Thermal-polarisation limit of spin-dependent recombination

Two spins ½ form the smallest model of spin-dependent recombination at a silicon surface: a conduction electron c and the unpaired electron d of a surface defect. Capture places both electrons in one defect orbital. The Pauli principle then requires the spin singlet

|S⟩ = (|↑↓⟩ − |↓↑⟩)/√2,

where the first arrow belongs to c and the second to d.

Premises

The carrier density, the defect density and the singlet capture coefficient are held fixed. Electron capture limits the recombination rate, which is therefore R = K w, with K constant and w the probability of finding the pair in |S⟩. The spins are uncorrelated before capture, and without microwaves each is in thermal equilibrium at the lattice temperature T. Exchange and dipolar coupling are omitted. In a field B along z, the Hamiltonian is

H = ½ μB B (g_c σ_z,c + g_d σ_z,d), with g_c, g_d > 0.

Four-state solution

Define x_i = g_i μB B/(2kT) for i = c, d. The Boltzmann populations of each spin are

p_i↓ = exp(x_i)/(2 cosh x_i), p_i↑ = exp(−x_i)/(2 cosh x_i),

and the polarisation is P_i = p_i↓ − p_i↑ = tanh x_i.

The density matrix is diagonal in the four product states. The states ↑↑ and ↓↓ have no overlap with |S⟩, while ↑↓ and ↓↑ each have squared overlap ½. Hence

w = ½ (p_c↑ p_d↓ + p_c↓ p_d↑)
  = cosh(x_c − x_d)/(4 cosh x_c cosh x_d)
  = (1 − P_c P_d)/4.

The last step uses cosh(x_c − x_d) = cosh x_c cosh x_d − sinh x_c sinh x_d.

Now let microwaves saturate the carrier resonance, so that p_c↑ = p_c↓ = ½, while the defect spin stays thermal. The singlet probability becomes w_sat = ¼, whatever the value of P_d. The relative rise of the recombination rate is

δ = w_sat/w − 1 = P_c P_d/(1 − P_c P_d) = sinh x_c sinh x_d/cosh(x_c − x_d).

Exchanging the labels c and d leaves δ unchanged, so saturating the defect resonance instead gives the same rise.

Incomplete saturation reduces the carrier polarisation to (1 − f)P_c, with 0 ≤ f ≤ 1. The rise is then f P_c P_d/(1 − P_c P_d). It grows linearly with f and reaches its largest value, δ, at f = 1. This is the thermal-polarisation limit under the stated premises.

Comparison with the general statement

Any states of two uncorrelated spins can be written ρ_c = (1 + a·σ)/2 and ρ_d = (1 + b·σ)/2, with Bloch vectors a and b. The singlet projector is (1 − σ_c·σ_d)/4. Because the state is a product, the average of σ_c·σ_d is a·b, and

w = (1 − a·b)/4.

The thermal vectors are a = (0, 0, −P_c) and b = (0, 0, −P_d), which recover the four-state result. If only c is driven, b stays along z and any transverse part of a drops out of a·b. Equal carrier populations therefore suffice for w = ¼.

For equal g factors the two resonances coincide. A rotation common to both spins preserves a·b and leaves the rate unchanged. If driving and relaxation together bring at least one Bloch vector to zero, w again becomes ¼. With x_c = x_d = x, the rise is

δ = sinh² x = x² + x⁴/3 + …

For x ≪ 1 the leading term is (g μB B/(2kT))². For unequal g factors the corresponding leading term is x_c x_d.

Numbers

Take B = 0.34 T and the assumed values g_c = 2.00 and g_d = 2.01, which separate the two resonances in the model. At T = 300 K the polarisations are

P_c = 7.613 × 10⁻⁴ and P_d = 7.651 × 10⁻⁴.

The exact relative rise is δ = 5.824 × 10⁻⁷. One additional capture thus occurs for every 1.72 × 10⁶ captures in the undriven thermal state.

Evaluating the same model at two lower temperatures displays the correction to the leading term:

T = 300 K: δ = 5.824 × 10⁻⁷; x_c x_d = 5.824 × 10⁻⁷; δ/(x_c x_d) − 1 = 1.9 × 10⁻⁷
T = 10 K: δ = 5.243 × 10⁻⁴; x_c x_d = 5.242 × 10⁻⁴; δ/(x_c x_d) − 1 = 1.7 × 10⁻⁴
T = 1 K: δ = 0.05334; x_c x_d = 0.05242; δ/(x_c x_d) − 1 = 0.018

At all three temperatures the leading term lies below the exact rise, and the relative difference increases on cooling. The four-state solution and the general expression, which is (1 − P_c P_d)/4 for thermal Bloch vectors, agree identically; the difference in the table comes from replacing the hyperbolic functions by their leading terms.

Replacing the hyperbolic functions by their leading terms turns δ into x_c x_d, and both are plotted here against temperature for B = 0.34 T, g_c = 2.00 and g_d = 2.01. The two curves run together over most of the range and separate visibly only below 1 K, where the exact rise climbs more steeply on cooling than the leading term.

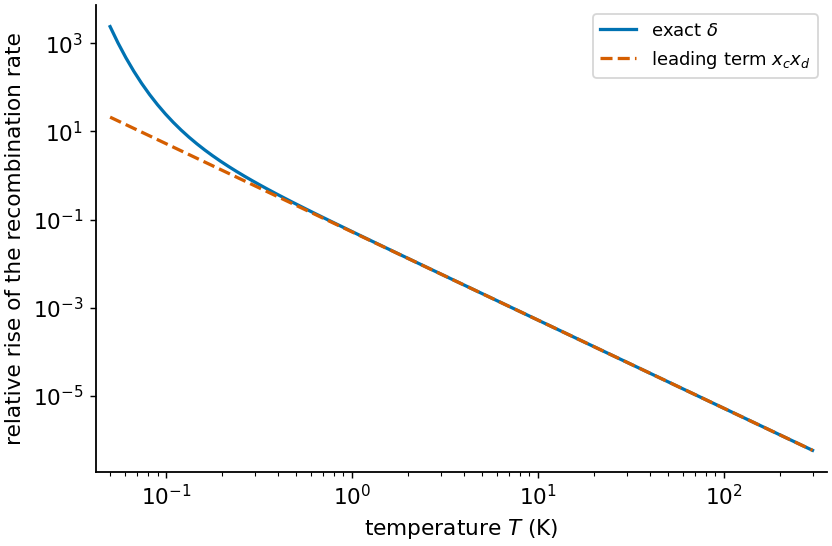

